# A growing oxide layer, read every time its age doubles

A bare silicon wafer goes into steam at 1000 °C. Oxidant must diffuse through the oxide and then react at the silicon beneath, two resistances in series. The curves come from a growth model with rough, typical constants for (111) silicon. The apparent activation energy $E$ tells how strongly the thickness reached in a fixed time responds to small changes in furnace temperature.

Follow the layer along the black dots, one every 30 minutes. At the first, second, fourth and eighth, read the black curve and the blue one below it.

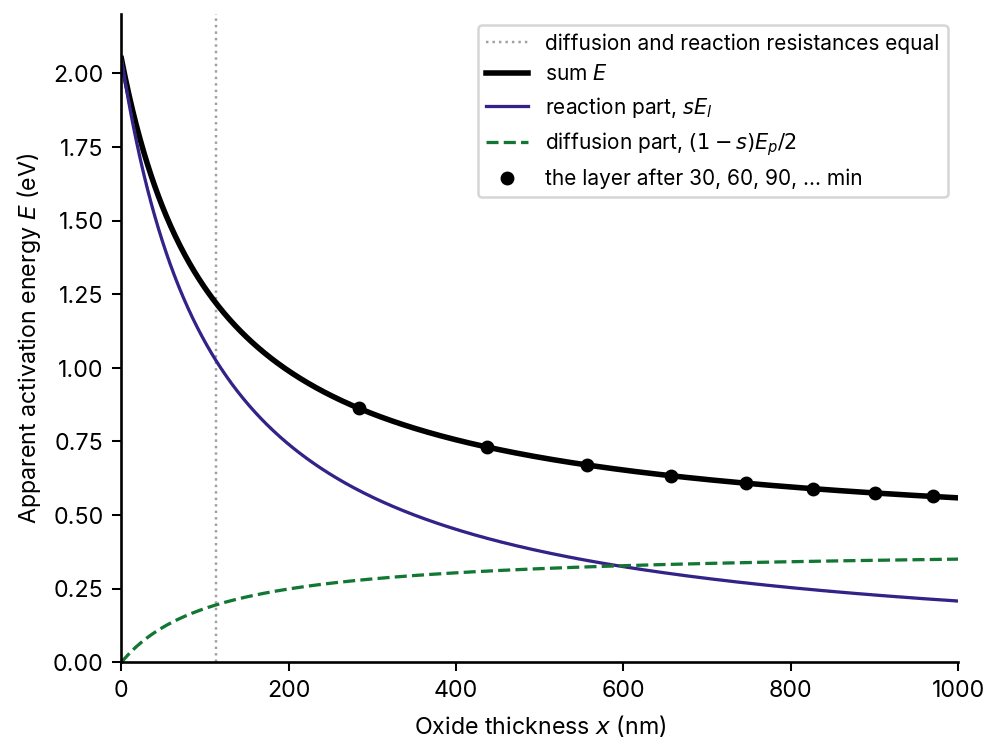

Thicknesses are read to about 10 nm, energies to about 0.01 eV. The blue curve is $sE_l$, where $s$ is the reaction's share of the total resistance and $E_l=2.05$ eV, so dividing by 2.05 eV gives $s$. Dividing blue by black gives the reaction's share of $E$.

| Time (min) | Thickness (nm) | Black (eV) | Blue (eV) | Share of resistance | Share of $E$ |
|---|---|---|---|---|---|
| 30 | 280 | 0.86 | 0.58 | 28% | 67% |
| 60 | 440 | 0.73 | 0.42 | 20% | 58% |
| 120 | 660 | 0.63 | 0.30 | 15% | 48% |
| 240 | 970 | 0.56 | 0.21 | 10% | 38% |

The last two columns part company. After four hours the reaction makes up a tenth of the resistance, yet still supplies more than a third of the temperature response. Its share is weighted with 2.05 eV; diffusion's is weighted with only $E_p/2=0.39$ eV, because a diffusion-limited layer grows as the square root of time, which halves the energy $E_p$.

So the layer passes two separate milestones. At the dotted line the resistances are equal; where blue meets dashed green, the contributions to $E$ are equal. Read both thicknesses and divide the larger by the smaller. Diffusion resistance grows in proportion to thickness, so your quotient is the resistance ratio at the crossing. It should come out near $2.05/0.39\approx5.3$: diffusion needs that much more resistance to make up for its smaller energy.